\section*{When a staircase edge images as a smooth oblique edge}

\subsection*{1. Premises}

All lengths are at wafer scale: mask lengths are divided by the reduction factor. The mask is thin, its transmission $t$ is 1 or 0, and $t$ does not depend on the angle of incidence. Imaging is scalar, with vacuum wavelength $\lambda$ and numerical aperture $\mathrm{NA}$. Write $\nu=\mathrm{NA}/\lambda$. The source points are spatial frequencies $\mathbf s$ with $|\mathbf s|\le\sigma\nu$ and $0\le\sigma\le1$. They are mutually incoherent, so their intensities add:
\begin{equation}
I(\mathbf r)=\int J(\mathbf s)\,|A_{\mathbf s}(\mathbf r)|^2\,d^2s,\qquad
A_{\mathbf s}(\mathbf r)=\int T(\mathbf f)\,K(\mathbf f+\mathbf s)\,e^{2\pi i\mathbf f\cdot\mathbf r}\,d^2f .
\end{equation}
Here $T$ is the Fourier transform of $t$, $J$ is the source weight with $\int J\,d^2s=1$, and the pupil function $K$ vanishes for $|\mathbf f+\mathbf s|>\nu$. Inside the pupil, $K$ may carry any aberration phase until Section 5.

The infinite staircase has runs of length $L$ along $x$ and jogs of height $h$ along $y$. The mask is clear below it. The mean edge makes the angle $\theta$ with $x$, where $\tan\theta=h/L$.

\textbf{Pause.} Which translation maps the staircase onto itself? Is it along $x$?

\subsection*{2. The period lies along the oblique edge}

One run followed by one jog is the vector $(L,h)$. The period therefore lies along the mean edge and has length
\begin{equation}
P=\sqrt{L^2+h^2}=\frac{h}{\sin\theta}.
\end{equation}
Take $u$ along $(L,h)/P$ and $v$ along the normal $(-h,L)/P$. Projecting the two legs onto these axes gives
\begin{equation}
\text{run: }\Delta u=a=\frac{L^2}{P},\ \Delta v=-w;\qquad
\text{jog: }\Delta u=b=\frac{h^2}{P},\ \Delta v=+w;\qquad
w=\frac{hL}{P}=h\cos\theta .
\end{equation}
Hence $a+b=P$ and $ab=w^2$. Both $\Delta u$ are positive, so the edge is a single-valued function $v=e(u)$. It is a sawtooth that moves linearly between $-w/2$ and $+w/2$, once the origin is put at the middle of a jog. The mask is clear for $v<e(u)$.

Periodicity in $u$ permits the Fourier series
\begin{equation}
t(u,v)=\sum_m t_m(v)\,e^{2\pi i m u/P},
\end{equation}
so order $m$ contains the frequencies $(m/P,\,g)$, where $g$ is the frequency normal to the edge.

\textbf{Pause.} Ripple along the edge needs an order with $m\ne0$. Predict the period below which none can enter the pupil from any source point.

\subsection*{3. The ripple-free condition}

To pass, an order must satisfy $|s_u+m/P|\le\nu$, whatever its $g$. Since $|s_u|\le\sigma\nu$,
\begin{equation}
\left|s_u+\frac mP\right|\ \ge\ \frac{|m|}{P}-\sigma\nu .
\end{equation}
The right-hand side exceeds $\nu$ for every $m\neq0$ if it does so for $|m|=1$. This gives
\begin{equation}
\boxed{\,P<\frac{\lambda}{(1+\sigma)\,\mathrm{NA}}\,}
\end{equation}
as a sufficient condition. The order $m=0$ then forms the whole image, and its field has a modulus independent of $u$. The image has no ripple.

\textbf{Pause.} What remains of the mask is $t_0(v)$, the average of $t$ along the edge. Sketch it before reading on.

\subsection*{4. The remaining edge is a linear ramp}

The value $t_0(v)$ is the fraction of a period on which $e(u)>v$. On each leg $e$ crosses the interval from $-w/2$ to $w/2$ linearly, so on each leg this fraction is $(w/2-v)/w$. The two legs together fill the period, and therefore
\begin{equation}
t_0(v)=\frac12-\frac vw\qquad\left(|v|\le\frac w2\right),
\end{equation}
with $t_0=1$ below the interval and $t_0=0$ above it. The ramp is centred on $v=0$, the line through the midpoints of all runs and jogs.

To compare it with a sharp edge on that line, differentiate both. The sharp edge gives $-\delta(v)$, with transform $-1$. The ramp gives $-1/w$ on an interval of width $w$. The ratio of the spectra is thus
\begin{equation}
S(g)=\frac1w\int_{-w/2}^{w/2}e^{-2\pi i g v}\,dv=\frac{\sin(\pi g w)}{\pi g w}.
\end{equation}
Expanding the sine gives
\begin{equation}
1-S(g)=\frac{(\pi g w)^2}{6}+O\big((gw)^4\big),\qquad 1-S(g)\le\frac{(\pi g w)^2}{6}.
\end{equation}
The bound follows from $\sin x\ge x-x^3/6$ for $x\ge0$. Frequencies of order $0$ that pass obey $|s_v+g|\le\nu$, hence $|g|\le(1+\sigma)\nu$.

Two separate requirements have appeared. A small $P$ removes the ripple, and a small $w(1+\sigma)\nu$ makes the ramp equivalent to a sharp oblique edge.

\textbf{Pause.} Keep the jog $h$ fixed and make the angle shallower. Which requirement is lost?

\subsection*{5. Shallow angles: the ripple that returns}

Because $P=h/\sin\theta$, the period grows without limit as $\theta\to0$, while $w=h\cos\theta$ stays below $h$. The ripple condition is the one that is lost. To find the ripple, specialise to a point source on the axis ($\sigma=0$) and an aberration-free pupil ($K=1$ for $|\mathbf f|\le\nu$). A wide clear area then has intensity 1.

First expand the sawtooth, which is odd about the middle of a jog: $e(u)=\sum_{m\ge1}b_m\sin(2\pi m u/P)$. Its slope is $w/b$ on the jog and $-w/a$ on the run. Subtracting the constant $-w/a$, which has no cosine component, leaves $w/a+w/b=wP/(ab)=P/w$ on the jog alone. The cosine coefficient of the slope is therefore
\begin{equation}
\frac{2\pi m}{P}\,b_m=\frac2P\,\frac Pw\int_{-b/2}^{b/2}\cos\frac{2\pi m u}{P}\,du
\quad\Longrightarrow\quad
b_m=\frac{P^2}{\pi^2m^2w}\,\sin\frac{\pi m b}{P}.
\end{equation}

Next compare the staircase with the sharp edge at $v=0$. At fixed $u$ the transform of their difference is
\begin{equation}
\int_0^{e(u)}e^{-2\pi i g v}\,dv=e(u)+O(g e^2).
\end{equation}
To first order in $\nu w$, the staircase adds the line $e(u)\,\delta(v)$ to the sharp edge.

\textbf{Pause.} The pupil is a disc. What range of $g$ is open to order $m$?

It is the chord $|g|\le\sqrt{\nu^2-m^2/P^2}$. At $v=0$ the added field is
\begin{equation}
\delta A(u,0)=\sum_{1\le m\le P\nu}b_m\,2\sqrt{\nu^2-\frac{m^2}{P^2}}\;\sin\frac{2\pi m u}{P}.
\end{equation}
The sharp edge alone has the field $A_0(0)=1/2$ by symmetry, with slope $A_0'(0)=-\int_{-\nu}^{\nu}dg=-2\nu$. Follow the contour of intensity $1/4$, where the field is $1/2$. Its displacement $\eta$ satisfies $A_0'(0)\,\eta+\delta A(u,0)=0$, so
\begin{equation}
\boxed{\,\eta(u)=\sum_{1\le m\le P\,\mathrm{NA}/\lambda}b_m\sqrt{1-\left(\frac{m\lambda}{P\,\mathrm{NA}}\right)^2}\;\sin\frac{2\pi m u}{P}\,}
\end{equation}
For $P<\lambda/\mathrm{NA}$ the sum is empty, in agreement with Section 3 at $\sigma=0$.

\subsection*{6. Numerical illustration: a shallow ArF edge}

Take $\lambda=193$ nm, $\mathrm{NA}=0.85$ and $\sigma=0$, with jogs $h=5$ nm and runs $L=1000$ nm. The angle is 0.286 degrees, the period is $P=1000.01$ nm and the ramp width is $w=5.00$ nm.

\textbf{Pause.} The jog is far smaller than the wavelength. Will it vanish from the image?

The ripple-free limit is $\lambda/\mathrm{NA}=227$ nm, and $P$ exceeds it. Orders up to $m=4$ enter the pupil. The averaged ramp is not the obstacle: at the pupil edge its spectrum differs from that of a sharp edge by at most 0.080\,\%. The ripple is. Evaluating the sum for $\eta(u)$ gives a largest displacement of 2.09 nm, at 116 nm from the middle of a jog. Since $\eta$ is odd, the peak-to-valley ripple is
\begin{equation}
2\,\eta_{\max}=4.18\ \text{nm},
\end{equation}
or 83.6\,\% of the sawtooth height $w$. Computing the field at the position of the maximum from the complete staircase spectrum, without expanding in $e$, places the contour within one per cent of the first-order displacement.

How much of the staircase survives in the image? The plot compares the mask edge $e(u)$ with the first-order image contour $\eta(u)$ around one jog, for $\lambda=193$ nm, $\mathrm{NA}=0.85$, $\sigma=0$, $h=5$ nm and $L=1000$ nm. The abrupt jog is smoothed into a gradual rise, but along the runs the contour stays close to the sawtooth instead of settling on the straight oblique line.

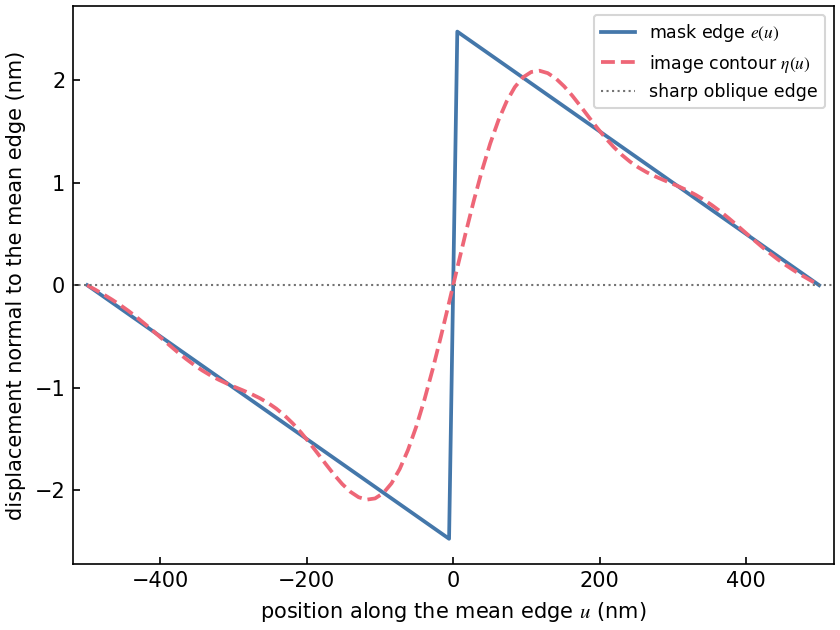

At the same angle, $P=h/\sin\theta$ turns the ripple-free condition into
\begin{equation}
h<\frac{\lambda}{\mathrm{NA}}\sin\theta=1.14\ \text{nm}.
\end{equation}
The 5 nm staircase fails this condition, so in this model it is not optically equivalent to the smooth oblique edge.